COMMENTS ON THE STRESS EXPONENT AT THE FOOT OF A FILM EDGE

The statement under comment

A film with a straight sidewall is bonded to a substrate with the same isotropic elastic constants. The contact angle θ, measured inside the film between sidewall and interface, satisfies 0 < θ < π. The solid around the foot of the wall then fills the angle A = π + θ. At distance r from the foot, the leading stress varies as r^(s−1), where s is the root of

  sin(sA) + s sin A = 0

with the smallest positive real part. The corresponding field is symmetric about the bisector of the solid angle. For a vertical wall s = 0.5445, and the stress varies as r^(−0.4555).

Premises: small strains, linear isotropic elasticity, plane strain along a long straight edge, a perfectly bonded interface, a free substrate surface and a free sidewall, both straight near the foot, and no body force. The amplitude of the leading term is taken to be nonzero.

Comment 1. "The solid fills the angle A = π + θ"

Next to the foot, the substrate occupies a half-plane, which contributes the angle π. The film adds its own angle θ. The interface continues the line of the free substrate surface into the solid.

Across a bonded interface, displacement and traction are continuous. Since the elastic constants also agree, the equations of equilibrium hold across this line just as they hold elsewhere in the solid. For elastic fields without misfit, the interface is therefore no boundary, and the problem is that of one homogeneous wedge with two free faces.

Let φ be the polar angle measured from the bisector of the wedge, and write α = A/2. The free substrate surface lies at φ = −α and the sidewall at φ = +α. The interface lies at

  φᵢ = −α + π = (π − θ)/2.

Comment 2. "The misfit does not change the exponent"

A film grown with a misfit carries stress before any edge is considered, so its place in the homogeneous wedge problem needs an argument.

Let x run along the interface, across the edge, and let y be normal to the interface. Begin with a coherent film in a uniform state: σxx = σm in the film, σyy = σxy = 0 there, and no stress in the substrate. This state is in equilibrium, matches displacement and traction at the interface, and leaves the top of the film free. It fails at the sidewall, where it leaves the constant traction σm nₓ along x, with nₓ the x-component of the outward normal.

Add a correcting field that has no misfit and carries the opposite traction on the sidewall. By Comment 1, this field lives in a homogeneous wedge with constant traction on one face. Near the foot, a bounded stress can take up that traction. Use the Airy function r² f(φ) with

  f = a₀ + a₁φ + a₂ cos 2φ + a₃ sin 2φ.

It is biharmonic, as the operator in Comment 3 shows for s = 1. Its face stresses are σφφ = 2f and σrφ = −f′, both independent of r. The four face values fix the four coefficients if the even and the odd part can each be solved. The determinants are

  even part (a₀, a₂): −2 sin A,
  odd part (a₁, a₃): A cos A − sin A.

The first is nonzero for π < A < 2π. The second has derivative −A sin A, which is positive on this interval, and it rises from −π to 2π. It therefore vanishes at one angle, which corresponds to θ = 77.5°. That contact angle is excluded from the misfit argument.

Subtracting this bounded field leaves a field with free faces near the foot. Any stress that grows without limit as r → 0 belongs to this remainder, so the exponent follows from the traction-free wedge.

Comment 3. "Try a power of r"

The remainder has finite elastic energy. Kondrat'ev's theorem for elliptic problems in a corner with straight faces then applies: up to a rigid motion, the displacement near the foot is a sum of power solutions r^s U(φ), ordered by Re s, plus a remainder of higher order. A multiple root can bring factors of ln r, while a simple root brings none.

The energy condition selects the sign of Re s. Stress and strain vary as r^(s−1), so the energy in a small sector contains

  ∫ r^(2 Re s − 2) r dr = ∫ r^(2 Re s − 1) dr,

which converges at r = 0 precisely when Re s > 0.

Without body force, the stresses follow from an Airy function Φ:

  σrr = (1/r) ∂Φ/∂r + (1/r²) ∂²Φ/∂φ²,
  σφφ = ∂²Φ/∂r²,
  σrφ = −∂/∂r [(1/r) ∂Φ/∂φ].

Tensile normal stress is positive. Compatibility with uniform isotropic constants requires ∇²∇²Φ = 0. Two integrations of the stress from the corner, which converge for Re s > 0, give the form

  Φ = r^(s+1) F(φ).

The first Laplacian gives

  ∇²Φ = r^(s−1) [F″ + (s+1)² F].

The second acts on a function with the power s−1, hence

  ∇²∇²Φ = r^(s−3) [d²/dφ² + (s−1)²] [d²/dφ² + (s+1)²] F = 0.

For s different from 0, 1 and −1, the four independent solutions are cos (s+1)φ, cos (s−1)φ, sin (s+1)φ and sin (s−1)φ. The stresses become

  σrr = r^(s−1) [(s+1)F + F″],
  σφφ = s(s+1) r^(s−1) F,
  σrφ = −s r^(s−1) F′.

Free faces therefore require F = 0 and F′ = 0 at φ = ±α.

Comment 4. "The determinant gives the equation"

The wedge and its face conditions are unchanged under φ → −φ. Even and odd functions F can thus be treated separately, and for each the conditions at +α imply those at −α.

Take the even function F = a cos (s+1)φ + b cos (s−1)φ. With P = (s+1)α and Q = (s−1)α, the conditions are

  a cos P + b cos Q = 0,
  a (s+1) sin P + b (s−1) sin Q = 0.

In the second line a common factor −1 has been removed. A nonzero pair (a, b) exists if

  D = (s−1) cos P sin Q − (s+1) sin P cos Q = 0.

Since P + Q = sA and P − Q = A, the product formulas give

  cos P sin Q = ½ [sin(sA) − sin A],
  sin P cos Q = ½ [sin(sA) + sin A].

Insert both:

  D = ½ [(s−1)(sin(sA) − sin A) − (s+1)(sin(sA) + sin A)]
   = −[sin(sA) + s sin A].

This is the symmetric equation, with a plus sign between its two terms.

For the odd function F = c sin (s+1)φ + d sin (s−1)φ, the same steps give

  (s−1) sin P cos Q − (s+1) cos P sin Q = −[sin(sA) − s sin A].

The antisymmetric equation carries a minus sign. The two signs must be kept apart, because the next comment draws the order of the fields from them.

Comment 5. "The symmetric root leads"

Put z = sA and

  κ = −sin A / A = sin θ / (π + θ).

For 0 < θ < π this gives 0 < κ < 1/π. The two equations become

  symmetric: sin z = κz,
  antisymmetric: sin z = −κz.

Real symmetric roots. On 0 < z < π the function sin z / z has the derivative (z cos z − sin z)/z². The numerator starts at zero and has derivative −z sin z < 0, so it is negative. Hence sin z / z falls strictly from 1 to 0 and equals κ at one point z₁. Its slope there is nonzero, so the root is simple and brings no factor ln r.

Complex symmetric roots. Let z = x + iy with y ≠ 0 and 0 < x ≤ π. Real and imaginary parts give

  sin x cosh y = κx,
  cos x sinh y = κy.

The second line makes cos x positive, so x < π/2. There sin x / x > 2/π. The first line, however, demands sin x / x = κ/cosh y < κ < 1/π. This is a contradiction, so no complex root lies in the strip.

Antisymmetric roots. For 0 < x ≤ π, with y zero or not, the real part requires sin x cosh y = −κx. The left side is not negative and the right side is negative. No antisymmetric root lies in the strip either.

Every other root with Re z > 0 consequently has Re z > π, whereas z₁ < π. The value s = z₁/A has the smallest positive real part of both families, and the leading field is symmetric.

Bounds. From z₁ < π follows s < π/A < 1, so the stress is unbounded for each θ between 0 and π. For the lower bound, evaluate sin z / z at z = A/2, which lies between π/2 and π:

  sin(A/2)/(A/2) = κ / [−cos(A/2)] > κ.

Since sin z / z is decreasing, z₁ > A/2 and s > 1/2. Together,

  1/2 < s < π/(π + θ).

Limits. When θ → 0 or θ → π, κ → 0 and z₁ → π. The first limit gives s → 1, a flat surface with bounded stress. The second gives s → 1/2, the square-root stress of a crack.

The plot below shows the leading root s as a function of the contact angle θ, together with its two bounds. The root falls steeply while θ is small, then flattens and stays close to the lower bound for obtuse contact angles.

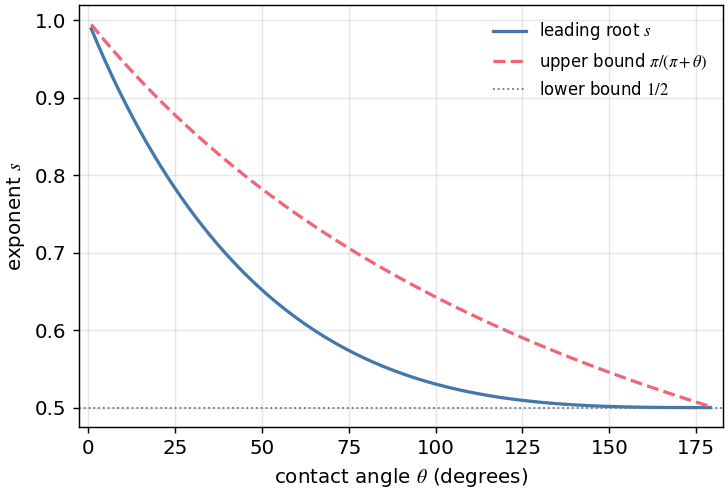

Comment 6. "For a vertical wall"

Here θ = π/2, A = 3π/2 and sin A = −1. The equation reduces to

  sin(3πs/2) = s.

Its root between 1/2 and 2/3, the bounds from Comment 5, is s = 0.5445. The stress exponent is s − 1 = −0.4555.

Comment 7. "The field itself, and a check by force balance"

The first face condition is met by the choice

  F(φ) = cos Q cos (s+1)φ − cos P cos (s−1)φ.

Then F(α) = 0 for every s, and differentiation gives F′(α) = D. The characteristic equation is thus the statement that the remaining shear traction on the faces vanishes.

This F is nonzero at the bisector:

  F(0) = cos Q − cos P = 2 sin α sin(sα).

Both sines are positive for the leading root, because π/2 < α < π and 0 < sα = z₁/2 < π/2. One may therefore define the amplitude K by σφφ = K r^(s−1) at φ = 0. At other angles,

  σφφ = K r^(s−1) F(φ)/F(0),
  σrφ = −K r^(s−1) F′(φ)/[(s+1)F(0)].

The balance of forces tests the equation by another route. Cut out the sector inside radius r. Apart from the common factor r^s, the force along the bisector transmitted through its arc is

  X = ∫ {[(s+1)F + F″] cos φ + s F′ sin φ} dφ, from −α to α.

Integrate F″ cos φ by parts. The integrand becomes (s+1)(F cos φ + F′ sin φ), which is the derivative of (s+1)F sin φ. Hence

  X = [(s+1)F sin φ + F′ cos φ] between −α and α
   = 2F′(α) cos α
   = −2 cos α [sin(sA) + s sin A].

With free faces there is no other force on the sector, so X must vanish. As cos α ≠ 0, the symmetric equation returns.

Comment 8. "The height sets the scale of the amplitude"

The wedge has no length of its own, so it leaves K open. Now let the film be a ridge of height h and width w on a half-space, with equal contact angles on both sides and a correcting stress that decays far away. The correcting field is driven by sidewall tractions proportional to σm. Its Airy equation and traction conditions contain no elastic constants, and the solid is simply connected. At fixed θ and w/h, its stress is σm times a function of position divided by h. Matching this to K r^(s−1) gives

  K = k σm h^(1−s),

where the pure number k depends on θ and w/h. On the bisector the leading term is

  σφφ = k σm (h/r)^(1−s).

Two consequences follow at fixed σm, θ and w/h. Reducing r from r₂ to r₁ raises the leading stress by (r₂/r₁)^(1−s). Doubling the height at fixed r raises it by 2^(1−s).

Comment 9. Numerical illustration: a steep AlGaAs ridge on GaAs

Model the ridge and the substrate as isotropic solids with equal elastic constants; both properties are assumed. The ridge is etched down to the interface, with the exposed substrate surface level with it. The contact angle is θ = 85° and the height is h = 800 nm. The results below belong to this model.

The solid angle is A = 265°. The root of sin(sA) + s sin A = 0 between the bounds of Comment 5 is

  s = 0.5531,

so the leading stress varies as r^(−0.4469). The vertical wall has the smaller s and thus the stronger singularity.

Compare two points on the bisector at r₂ = 50 nm and r₁ = 5 nm from the foot. The leading stress at the nearer point is larger by the factor

  (r₂/r₁)^(1−s) = 2.80.

At r₁ itself, the leading term is σφφ = 9.66 k σm. A ridge of twice the height, with the same θ, w/h and σm, has a leading stress at the same r that is larger by the factor 1.36.

The interface lies at φᵢ = 47.5° from the bisector. On it, the ratio of shear to normal stress in the leading field is

  σrφ/σφφ = −F′(φᵢ)/[(s+1)F(φᵢ)] = 0.596.

This ratio does not depend on r, because both components carry the same power r^(s−1).